# Time parity of multipoles and the cubic spin Hamiltonian: limits and scales

**Why $(-1)^k$.** Take angular momenta dimensionless. Time reversal $\Theta$ is antiunitary and maps the $J$ manifold onto itself, with $\Theta\mathbf J\Theta^{-1}=-\mathbf J$. The rank-$k$ multiplet descends from $J_+^k$, which vanishes for $k>2J$. Since $\sum_{k=0}^{2J}(2k+1)=(2J+1)^2$, these multiplets span the manifold's operators. Their Hermitian components $O_k$ are real combinations of fully symmetrised products of $k$ components of $\mathbf J$, so

$$\Theta O_k\Theta^{-1}=(-1)^kO_k .$$

Symmetrisation matters: $i[J_x,J_y]=-J_z$ looks quadratic but is odd.

**Which terms survive.** Assume $\Theta H(\mathbf B)\Theta^{-1}=H(-\mathbf B)$. A term $B^pO_k(\mathbf S)O_l(\mathbf I)$, of degree $p$ in the field and ranks $k,l$ in the electronic and nuclear spins, has a real coefficient of dimension energy/field$^p$. It therefore needs **$p+k+l$ even**. Crystal fields ($p=l=0$) contain only even $k$.

**What cubic symmetry adds.** Model Mn²⁺ in ZnS as $S=5/2$ at a $T_d$ site, without nuclear spin. On axial vectors $T_d$ acts as the rotation group $O$. Reducing the characters $\sin[(k+\tfrac12)\varphi]/\sin(\varphi/2)$, with rotation angle $\varphi$ and $k\le5$, gives invariants at $k=0,4$. Triplets transforming like $\mathbf B$ occur at $k=1,3,4$ and twice at $5$; time reversal forbids the $k=4$ term linear in $\mathbf B$. Setting the rank-3 and rank-5 Zeeman coefficients and higher powers of $B$ to zero leaves, for $\mathbf B\parallel[001]$,

$$H=g\mu_BBS_z+\frac a6\Big[S_x^4+S_y^4+S_z^4-\tfrac15S(S+1)(3S^2+3S-1)\Big].$$

The bracket has rank 4 and vanishes for $S<2$.

**One dimensionless parameter.** For $a>0$ and $gB\ge0$, the levels $\varepsilon=E/a$ depend on $x=g\mu_BB/a$ alone. In the $S_z$ basis the cubic term has diagonal elements $a/2,\,-3a/2,\,a$ for $|m|=5/2,\,3/2,\,1/2$. It couples $m=5\sigma/2$ to $-3\sigma/2$, where $\sigma=\pm1$, through $\sqrt5\,a/2$. Hence $\varepsilon_{\pm1/2}=1\pm x/2$, and the two blocks give

$$\varepsilon_\sigma^\pm=-\tfrac12+\tfrac12\sigma x\pm\sqrt{(1+2\sigma x)^2+\tfrac54}.$$

Reversing $B$ exchanges the blocks, as time reversal requires.

**Weak field.** Expanding the root,

$$\varepsilon_\sigma^+=1+\tfrac{11}6\sigma x+\tfrac{20}{27}x^2+O(x^3),$$

$$\varepsilon_\sigma^-=-2-\tfrac56\sigma x-\tfrac{20}{27}x^2+O(x^3).$$

At zero field a quartet lies $3a$ above a Kramers doublet, whose effective $g$ factor has magnitude $5g/3$.

**Strong field.** Expanding in $1/x$,

$$\varepsilon_{\pm5/2}=\pm\tfrac52x+\tfrac12\pm\frac5{16x}+O(x^{-2}),$$

$$\varepsilon_{\pm3/2}=\pm\tfrac32x-\tfrac32\pm\frac5{16x}+O(x^{-2}).$$

The five $\Delta m=1$ transitions are offset from $g\mu_BB$ by $0$, $\pm2a$ and $\pm5a/2$ at first order. At second order the two $\pm1/2\leftrightarrow\pm3/2$ transitions rise by $5a^2/(16g\mu_BB)$; the shifts cancel for $\pm3/2\leftrightarrow\pm5/2$.

**Crossover.** The root has branch points at $\sigma x=-\tfrac12\pm i\sqrt5/4$, of modulus $3/4$. The weak-field series therefore converges for $x<3/4$ and the strong-field series for $x>3/4$, which defines

$$B_*=\frac{3a}{4g\mu_B}.$$

The $\sigma=-1$ pair anticrosses at $x=1/2$, with gap $\sqrt5\,a$.

How well do the two expansions describe a level near the crossover? The plot compares the exact upper level of this pair, $\varepsilon_-^+$, which becomes $m=+3/2$ at strong field, with its weak-field series through $x^2$ and its strong-field series through $1/x$. Each approaches the exact curve in its own limit, but both lie well below it around $B_*$, at $x=3/4$, where the full root is needed.

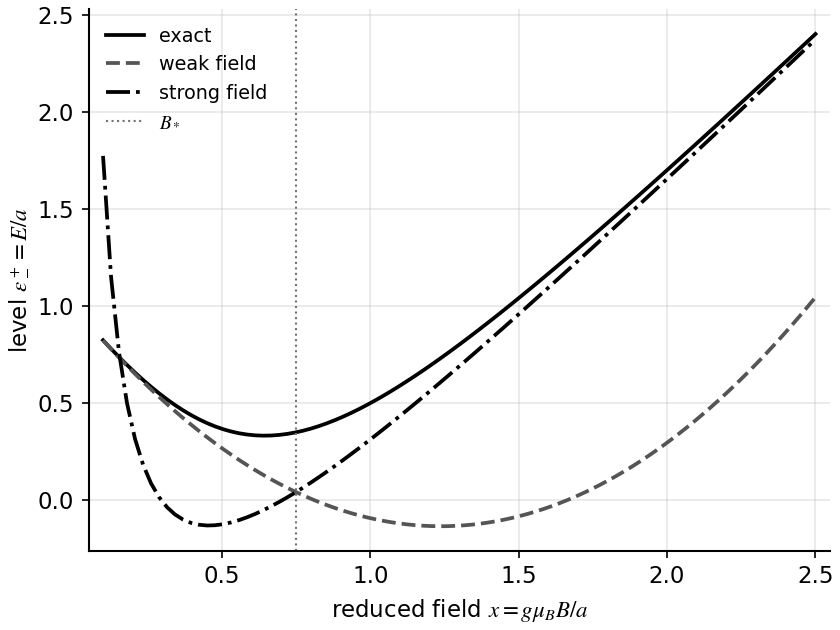

**Numbers for the model.** Assume $g=2$ and $a/h=25$ MHz, with $h$ Planck's constant. The zero-field splitting is 75 MHz, the anticrossing lies at 0.447 mT, and $B_*$ is 0.670 mT. At 0.3 T, $x$ is 336, and the first-order offsets are ±50 MHz and ±62.5 MHz. The second-order shift of the $1/2\leftrightarrow3/2$ transition is 23.26 kHz; diagonalising $H$ gives 23.29 kHz beyond first order.